\section*{Hydrogen in a cavity: dropping the impenetrable wall}

\subsection*{Where the assumption enters}

A nonrelativistic electron of mass $m$ moves around a point charge $Zq$ fixed at the centre of a spherical cavity of radius $R$. Here $q$ is the elementary charge, and the permittivity is $\epsilon$. We measure lengths in $a=4\pi\epsilon\hbar^2/(mq^2)$, energies in $E_a=\hbar^2/(ma^2)$ and pressures in $E_a/a^3$, so that one calculation covers a hydrogen atom and a hydrogenic donor in a semiconductor nanocrystal.

Let $u$ be $r$ times the radial wave function, $l$ the angular momentum, and a prime $\partial/\partial r$. Inside the cavity,
\begin{equation}\label{eq:radial}
-\frac12u''+\left[\frac{l(l+1)}{2r^2}-\frac Zr\right]u=Eu .
\end{equation}
With $E=-Z^2/(2\nu^2)$, where $\nu$ is imaginary for $E>0$, the solution regular at the origin is given by Kummer's function:
\begin{equation}\label{eq:u}
u(r;E)=r^{l+1}\mathrm e^{-Zr/\nu}\,{}_1F_1(l+1-\nu;\,2l+2;\,2Zr/\nu).
\end{equation}
Impenetrability enters as the boundary condition $u(R;E)=0$. The hard-wall levels $E_\infty(R)$ therefore solve
\begin{equation}\label{eq:hard}
{}_1F_1(l+1-\nu;\,2l+2;\,2ZR/\nu)=0 .
\end{equation}
In static compression the electron stays in its ground state while the volume $V=4\pi R^3/3$ changes, and it exerts the pressure
\begin{equation}\label{eq:P}
P=-\frac{dE}{dV}=-\frac{1}{4\pi R^2}\frac{dE}{dR}.
\end{equation}

To find the slope, differentiate \eqref{eq:radial} with respect to $E$ and write $u_E=\partial u/\partial E$. Combining the result with \eqref{eq:radial} gives $(u'u_E-uu_E')'=2u^2$. At a hard wall this integrates to $u'u_E=2\int_0^Ru^2dr$, so $u_E$ is nonzero there. Keeping $u(R;E_\infty)=0$ as $R$ changes then requires
\begin{equation}\label{eq:slope}
\frac{dE_\infty}{dR}=-\frac{u'(R)}{u_E(R)}=-\frac{u'(R)^2}{2\int_0^Ru^2\,dr}.
\end{equation}

\subsection*{The first correction}

Take $l=0$ and let the potential for $r>R$ be a finite constant $U_0>E$, independent of $R$ and measured from the same zero as $-Z/r$. The mass is the same on both sides. Outside, $u\propto\mathrm e^{-\kappa r}$ with $\kappa=\sqrt{2(U_0-E)}$. Continuity of $u$ and $u'$ replaces \eqref{eq:hard} by
\begin{equation}\label{eq:match}
u(R;E)+\frac{u'(R;E)}{\kappa}=0 .
\end{equation}
Define the penetration depth $\delta=(2U_0)^{-1/2}$, which is $\hbar/\sqrt{2mU_0}$ in ordinary units. We expand in $\delta$ at fixed $R$, with the premises $\delta\ll R$ and $U_0\gg|E|,\,Z/R$. Then $1/\kappa=\delta+E\delta^3+\dots$, and \eqref{eq:match} becomes $u+\delta u'=O(\delta^3)$ at $r=R$.

Now continue the interior solution \eqref{eq:u} past the wall:
\begin{equation}
u(R+\delta;E)=u(R)+\delta u'(R)+\tfrac12\delta^2u''(R)+O(\delta^3).
\end{equation}
The first two terms together are $O(\delta^3)$. So is the third, because $u''=-2(E+Z/R)u$ and $u(R)=O(\delta)$. The hard-wall condition thus holds at $R+\delta$ up to third order, and since $u_E\neq0$,
\begin{equation}
E(R)=E_\infty(R+\delta)+O(\delta^3).
\end{equation}
To this order a finite barrier acts as a hard wall moved outward by $\delta$. Expanding to first order and applying \eqref{eq:P} gives the shifts from the hard-wall energy and pressure $P_\infty$:
\begin{equation}\label{eq:first}
\Delta E=\delta\,\frac{dE_\infty}{dR}=-4\pi R^2\delta\,P_\infty ,
\qquad
\frac{\Delta P}{P_\infty}=\delta\,\frac{d^2E_\infty/dR^2}{dE_\infty/dR}.
\end{equation}
The energy falls by the work of expansion through a shell of thickness $\delta$. Both shifts scale as $U_0^{-1/2}$, so halving them takes a barrier four times as high.

\subsection*{Size under static compression}

Take $Z=1$ and $R=2$. Since ${}_1F_1(-1;2;r)=1-r/2$, condition \eqref{eq:hard} is met by $\nu=2$, and $E_\infty=-1/8$. The function $u=r(1-r/2)\mathrm e^{-r/2}$ has no node inside the cavity, so it is the ground state. With $u'(2)=-1/\mathrm e$ and $\int_0^2u^2dr=2-14/\mathrm e^2$, equations \eqref{eq:slope} and \eqref{eq:P} give
\begin{equation}
\frac{dE_\infty}{dR}=-\frac{1}{4(\mathrm e^2-7)}=-0.643,
\qquad
P_\infty=0.0128.
\end{equation}
Numerical differentiation of the roots of \eqref{eq:hard}, by central differences with a step of 0.005 in $R$, gives $d^2E_\infty/dR^2=1.24$, so that $\Delta P/P_\infty=-1.93\,\delta$.

The table compares \eqref{eq:first} with numerical solutions of the matching condition \eqref{eq:match} for three assumed barriers. In each row the first-order formulas overstate the magnitude of both shifts.

\begin{center}
\begin{tabular}{cccccc}
\hline
 & & \multicolumn{2}{c}{$\Delta E/E_a$} & \multicolumn{2}{c}{$\Delta P/P_\infty$ (\%)}\\
$U_0/E_a$ & $\delta/a$ & first order & matched & first order & matched\\
\hline
$5$ & $0.316$ & $-0.203$ & $-0.149$ & $-60.9$ & $-42.8$\\
$50$ & $0.100$ & $-0.0643$ & $-0.0583$ & $-19.3$ & $-17.2$\\
$500$ & $0.0316$ & $-0.0203$ & $-0.0197$ & $-6.1$ & $-5.9$\\
\hline
\end{tabular}
\end{center}

For hydrogen, $a$ is the Bohr radius and $E_a$ the hartree, so the hard wall gives $E_\infty=-3.40$ eV and $P_\infty=376$ GPa. The middle barrier, 1.36 keV, lowers the energy by 1.75 eV and the pressure by 72.5 GPa at first order.

For a model donor, assume one isotropic parabolic band with $m=0.3\,m_e$, a relative permittivity of 12, and a surrounding oxide with a band offset $U_0=3$ eV. The model keeps the potential used above, with equal masses and no image charges. Then $a=2.12$ nm and $E_a=56.7$ meV, so the nanocrystal radius is 4.23 nm and $\delta=0.206$ nm. The hard-wall level, $-7.09$ meV, drops by 3.54 meV at first order and by 3.22 meV according to \eqref{eq:match}. The electron's pressure on the wall, 12.2 kPa, drops by 18.7\% and 16.8\%, respectively.

Keeping the first-order pressure shift below a fraction $\eta$ requires, by \eqref{eq:first},
\begin{equation}
U_0>\frac{1}{2\eta^2}\left(\frac{d^2E_\infty/dR^2}{dE_\infty/dR}\right)^2 .
\end{equation}
For $\eta=0.1$ at $R=2a$, the threshold is $186\,E_a$. This is 5.05 keV for hydrogen and 10.5 eV for the model donor, which exceeds its assumed band offset.

The gap between the first-order and matched pressure drops closes as the barrier rises: on logarithmic axes, at $Z=1$ and $R=2\,a$, the result of \eqref{eq:match} approaches the straight $U_0^{-1/2}$ line of \eqref{eq:first} from below. The threshold of $186\,E_a$, where that line crosses $\eta=0.1$, is therefore slightly conservative. At the model donor's barrier, $52.9\,E_a$, both curves still lie above the tolerance.

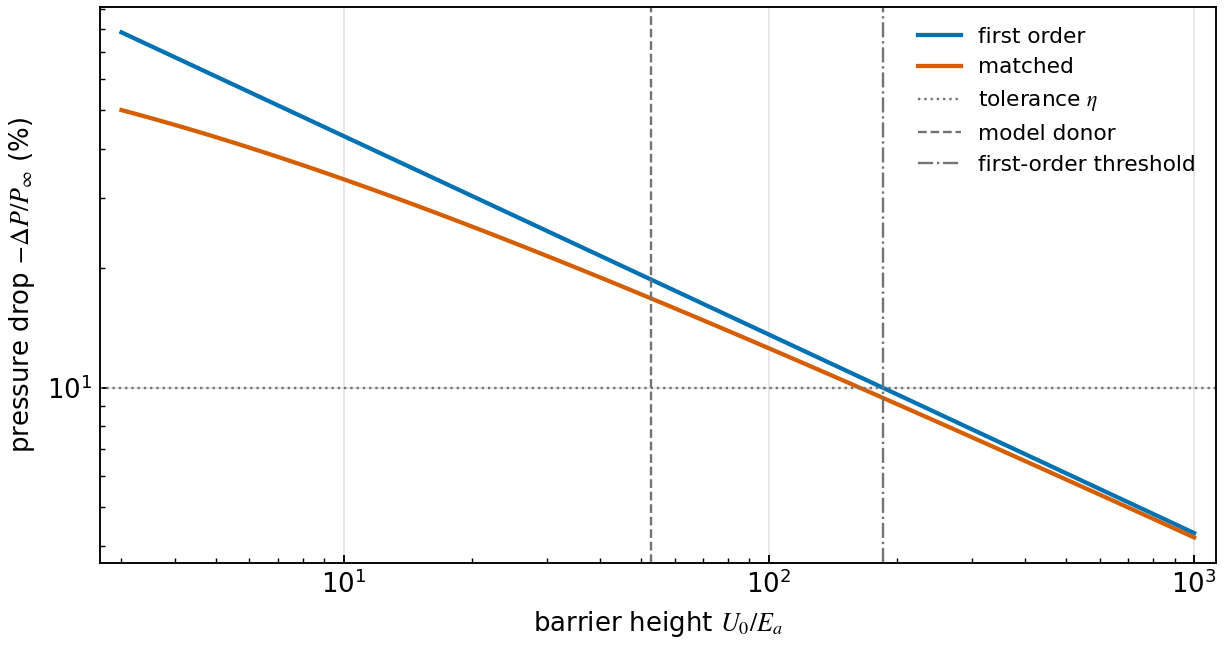

